# Kekulé-O gap and Kekulé-Y valley locking in graphene

## Model and conventions

- Honeycomb sheet, bond length $d$, one orbital per atom, equal site energies (set to zero), real positive nearest-neighbour hoppings independent of spin. Energies are per spin.
- From each A atom the bonds are $\boldsymbol\delta_j=d(\cos\varphi_j,\sin\varphi_j)$, with $\varphi_j=2\pi j/3$ and $j=0,1,2$.
- Hamiltonian, with $\mathbf r$ running over A atoms:
$$H=-\sum_{\mathbf r,j}t_j(\mathbf r)\,a^\dagger_{\mathbf r}b_{\mathbf r+\boldsymbol\delta_j}+\text{h.c.}$$
- The $\sqrt3\times\sqrt3$ cell holds three A and three B atoms. Its lattice is generated by $\mathbf R_j=3\boldsymbol\delta_j$, with $\sum_j\mathbf R_j=0$.
- Valleys: $\pm\mathbf K$ with $\mathbf K=(0,\,4\pi/(3\sqrt3\,d))$, so $\mathbf K'=-\mathbf K$. Since $\mathbf K\cdot\mathbf R_j$ is a multiple of $2\pi$, both valleys fold onto $\Gamma$.
- $\mathbf k=k(\cos\varphi,\sin\varphi)$ is measured from $\Gamma$ of the folded zone, and $\omega=e^{2\pi i/3}$.

**O texture.** Hopping $t_0$ on the six bonds within a hexagon, $t_1$ on the bonds between these hexagons. The mean is $t=(2t_0+t_1)/3$.

**Y texture.** One A atom per cell has hopping $t(1+2\Delta_0)$ on all three of its bonds; the other two A atoms have $t(1-\Delta_0)$. The mean is $t$. Take $0<\Delta_0<1$.

**Setting.** Graphene on Cu(111) with Y order. In the model the copper enters through $\Delta_0$ alone.

**Result.** With $v=3td/(2\hbar)$:

- O: gap $2|t_0-t_1|$ at $\Gamma$.
- Y: no gap at $\Gamma$; two cones with velocities $v(1\pm\Delta_0)$ to first order in $\Delta_0$. The relative phase of the two valleys is locked to the direction of $\mathbf k$.

## Derivation A: the six-atom cell

**Block form.** Take a hexagon as the cell. Atom $A_j$ sits at $\boldsymbol\delta_j$ from its centre, and $B_j$ sits opposite, at $-\boldsymbol\delta_j$. Inside the hexagon $A_j$ bonds to the two $B_l$ with $l\ne j$. Its outward bond reaches $B_j$ of the cell displaced by $\mathbf R_j$. Let $J$ be the $3\times3$ matrix of ones, and
$$D=\mathrm{diag}(e^{i\theta_0},e^{i\theta_1},e^{i\theta_2}),\qquad \theta_j=\mathbf k\cdot\mathbf R_j=3kd\cos(\varphi-\varphi_j).$$
Then
$$H=-\begin{pmatrix}0&h\\h^\dagger&0\end{pmatrix},\qquad h_O=t_0(J-1)+t_1D,\qquad h_Y=tW(J-1+D),$$
with $W=\mathrm{diag}(1+2\Delta_0,\,1-\Delta_0,\,1-\Delta_0)$. The energies are $\pm$ the singular values of $h$.

**O texture at $\Gamma$.** Here $D=1$ and $h_O=t_0J+(t_1-t_0)$. The eigenvalues of $J$ are $3,0,0$, so
$$E=\pm(2t_0+t_1),\qquad E=\pm|t_1-t_0|\ \text{(each twice)}.$$
The gap at $\Gamma$ is $2|t_0-t_1|$.

For $t_0\ge t_1$ this is the gap of the whole zone. The singular values of $J-1$ are $2,1,1$ and $D$ is unitary, so for any vector $y$
$$\|h_Oy\|\ge t_0\|(J-1)y\|-t_1\|Dy\|\ge(t_0-t_1)\|y\|.$$
The bound is reached at $\Gamma$.

**Projected phases.** Let $P$ be the plane of vectors whose components sum to zero. An orthonormal basis is $y_\pm=(1,\omega^{\pm1},\omega^{\mp1})/\sqrt3$. To first order $D-1=i\Theta$ with $\Theta=\mathrm{diag}(\theta_j)$. The diagonal elements of $\Theta$ in this basis vanish because $\sum_j\theta_j=0$. The other one is
$$\langle y_+|\Theta|y_-\rangle=\tfrac13\sum_j\theta_j\omega^j=\tfrac32kd\,e^{i\varphi}.$$
Hence
$$\Theta_P=\tfrac32kd\,M,\qquad M=\begin{pmatrix}0&e^{i\varphi}\\e^{-i\varphi}&0\end{pmatrix},\qquad M^2=1.$$

**O texture near $\Gamma$.** Set $m=t_1-t_0$ and keep first order in $m/t$ and $kd$. On $P$ the block is $m+i\hbar vk\,M$. Multiplying by its adjoint gives $m^2+(\hbar vk)^2$, so
$$E=\pm\sqrt{m^2+(\hbar vk)^2}.$$

**Y texture at $\Gamma$.** Now $h_Y=tWJ$ has rank one. Two singular values vanish, which gives four states at $E=0$ and no gap.

**Y texture near $\Gamma$.** Apply degenerate perturbation theory to these four states.

1. B side: $Jy=0$, so $y$ lies in $P$.
2. A side: $x^\dagger WJ=0$, so $x=W^{-1}z$ with $z$ in $P$.
3. Matrix element: $x^\dagger(tW\,i\Theta)y=t\,z^\dagger i\Theta y$. On $P$ this is $i\hbar vk\,M$.
4. Norm: $x^\dagger x=z^\dagger Gz$, where $G$ is $W^{-2}$ restricted to $P$.

With an orthonormal basis on the A side the block becomes $G^{-1/2}\,i\hbar vkM$. Since $M$ is unitary, the singular values are $\hbar vk/\sqrt g$, with $g$ an eigenvalue of $G$. The eigenvectors of $G$ are
$$z_-=\tfrac{1}{\sqrt2}(0,1,-1),\qquad g_-=\frac{1}{(1-\Delta_0)^2},$$
$$z_+=\tfrac{1}{\sqrt6}(2,-1,-1),\qquad g_+=\frac13\left[\frac{2}{(1+2\Delta_0)^2}+\frac{1}{(1-\Delta_0)^2}\right].$$
Therefore
$$v_-=v(1-\Delta_0),\qquad v_+=v\,\frac{(1-\Delta_0)(1+2\Delta_0)}{\sqrt{1+2\Delta_0^2}}=v\,(1+\Delta_0-3\Delta_0^2+\dots).$$
To first order in $\Delta_0$ the velocities are $v(1\pm\Delta_0)$. They do not depend on $\varphi$, so both cones are isotropic.

**Locking.** The B part of a state is $y\propto M^{-1}z=Mz$. Up to a phase, $z_\pm=(y_+\pm y_-)/\sqrt2$, so
$$y\propto \pm e^{i\varphi}y_++e^{-i\varphi}y_-.$$
Because $B_j$ sits at $-\boldsymbol\delta_j$, the wave of valley $\mathbf K$ on the B atoms is $y_-$ and that of $\mathbf K'$ is $y_+$. Both valleys carry equal weight, and their amplitude ratio is
$$\frac{B_{K'}}{B_K}=\pm e^{2i\varphi},$$
with the upper sign on the fast cone. The direction of $\mathbf k$ fixes the valley superposition.

## Derivation B: intervalley scattering of Dirac waves

**Texture as a wave.** Put the origin on the A atom labelled $j=0$ above. For A sites $e^{3i\mathbf K\cdot\mathbf r}=1$. Both textures read
$$t_j(\mathbf r)=t\,[1+2\Delta\cos(\mathbf K\cdot\mathbf r-\beta_j)].$$

- Y: $\beta_j=0$ and $\Delta=\Delta_0$. The cosine is $1$ on one A atom in three and $-1/2$ on the others.
- O: $\beta_j=\mathbf K\cdot\boldsymbol\delta_j$. The outward bonds get $t_1=t(1+2\Delta)$ and the others $t_0=t(1-\Delta)$, so $t_1-t_0=3t\Delta$.

**Within a valley.** Let $s=\pm1$ label the valley $s\mathbf K$. A B wave of wave vector $s\mathbf K+\mathbf k$ couples to the A wave of the same wave vector with $-tf_s$, where
$$f_s=\sum_je^{i(s\mathbf K+\mathbf k)\cdot\boldsymbol\delta_j}\simeq\tfrac{3i}{2}d\,k\,e^{is\varphi}.$$
The zeroth-order sum vanishes because $\mathbf K\cdot\boldsymbol\delta_j=2\pi j/3$ modulo $2\pi$.

**Between valleys.** The factor $e^{is\mathbf K\cdot\mathbf r}$ of the texture turns $s\mathbf K+\mathbf k$ into $2s\mathbf K+\mathbf k$, which is equivalent to $-s\mathbf K+\mathbf k$. The matrix element from $B_s$ to $A_{-s}$ is
$$-t\Delta\sum_je^{-is\beta_j}e^{i(s\mathbf K+\mathbf k)\cdot\boldsymbol\delta_j}=\begin{cases}-t\Delta_0f_s&\text{(Y)}\\-3t\Delta&\text{(O, lowest order in }k).\end{cases}$$
The factor $e^{-is\mathbf K\cdot\mathbf r}$ leads to the waves at $\mathbf k$, whose energies are near $\pm3t$. A valley state returns from them after two scatterings, so they enter at order $\Delta^2$ and are dropped.

**Four-component form.** Multiply the B basis states by $i$ and order the components as $(B_K,A_K,A_{K'},B_{K'})$. Pauli matrices $\boldsymbol\sigma$ act within each pair and $\boldsymbol\tau$ acts between the pairs. The elements above become
$$H_Y=\hbar v\,(\boldsymbol\sigma\cdot\mathbf k+\Delta_0\,\boldsymbol\tau\cdot\mathbf k),\qquad H_O=\hbar v\,\boldsymbol\sigma\cdot\mathbf k-m\,\sigma_z\tau_y,\qquad m=3t\Delta=t_1-t_0.$$

**O texture.** $\sigma_z\tau_y$ anticommutes with $\boldsymbol\sigma\cdot\mathbf k$ and squares to one. Squaring $H_O$ gives
$$E^2=(\hbar vk)^2+m^2,$$
so the gap is $2|m|=2|t_0-t_1|$.

**Y texture.** $\boldsymbol\sigma\cdot\hat{\mathbf k}$ and $\boldsymbol\tau\cdot\hat{\mathbf k}$ commute, with eigenvalues $\lambda,\lambda'=\pm1$. Hence
$$E=\hbar vk\,(\lambda+\Delta_0\lambda').$$
The four branches meet at $k=0$. Equal signs give the velocity $v(1+\Delta_0)$, opposite signs $v(1-\Delta_0)$.

The cone velocities of the Y texture, in units of $v$, are plotted against $\Delta_0$, on which alone these ratios depend. For the slow cone derivations A and B give the same line. For the fast cone the first-order result of B keeps rising, while the velocity from A bends away below it, passes through a maximum and then drops below $v$.

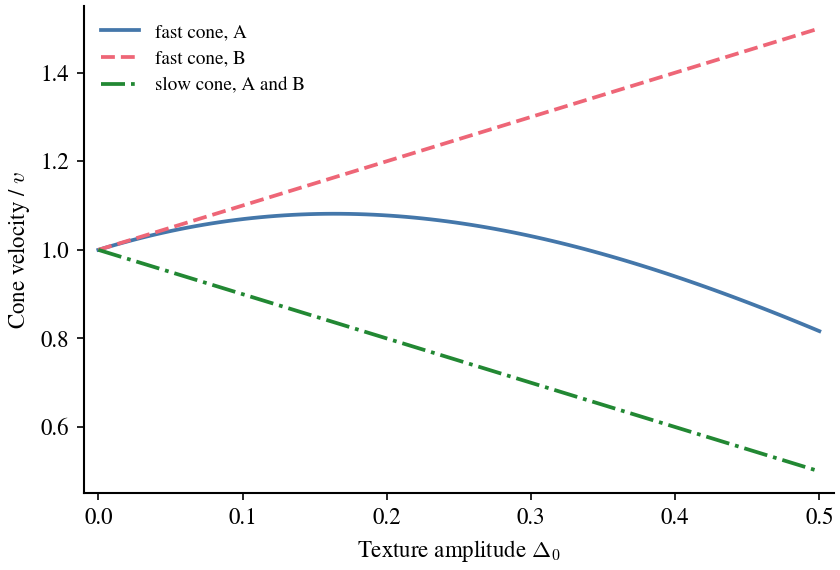

**Locking.** In each branch $\langle\boldsymbol\tau\rangle=\lambda'\hat{\mathbf k}$: the valley isospin points along or against $\mathbf k$. The eigenvector is
$$(1,\ \lambda e^{i\varphi},\ \lambda'e^{i\varphi},\ \lambda\lambda'e^{2i\varphi}).$$
Its ratio $B_{K'}/B_K=\lambda\lambda'e^{2i\varphi}$ is the one found in derivation A.

## Numbers for the model sheet

Assumed parameters: $t$ = 2.8 eV and $d$ = 0.14 nm. Given: $\Delta_0$ = 0.1 and a Fermi energy 0.1 eV above the crossing point. The velocities marked A keep all orders in $\Delta_0$.

| Quantity | Slow cone | Fast cone |
|---|---|---|
| Velocity, A (m/s) | 8.04 × 10⁵ | 9.55 × 10⁵ |
| Velocity, B (m/s) | 8.04 × 10⁵ | 9.83 × 10⁵ |
| Fermi wave number, A (1/nm) | 0.189 | 0.159 |

- The untextured velocity is $v$ = 8.93 × 10⁵ m/s.
- For the fast cone, B lies 2.9 % above A. This is the effect of the terms beyond first order in $\Delta_0$.
- An O texture with $\Delta=\Delta_0$ and the same $t$ has the gap $6t\Delta_0$ = 1.68 eV at $\Gamma$.

## What each route assumes

**Both routes**

- One orthogonal orbital per atom, nearest-neighbour hopping, equal site energies, no spin dependence.
- A perfectly periodic texture. The substrate acts through the hoppings alone.
- Independent electrons.
- $kd\ll1$ for the cones.

**Derivation A**

- The O gap at $\Gamma$ holds for any positive $t_0,t_1$. The proof that it is the gap of the whole zone uses $t_0\ge t_1$.
- The O dispersion near $\Gamma$ also uses $|t_1-t_0|\ll t$.
- The Y velocities use first order in $kd$ and no expansion in $\Delta_0$.

**Derivation B**

- First order in the texture amplitude as well as in $kd$, with the waves near $\pm3t$ dropped.
- The conservation of $\boldsymbol\tau\cdot\hat{\mathbf k}$ is a property of this first-order Hamiltonian.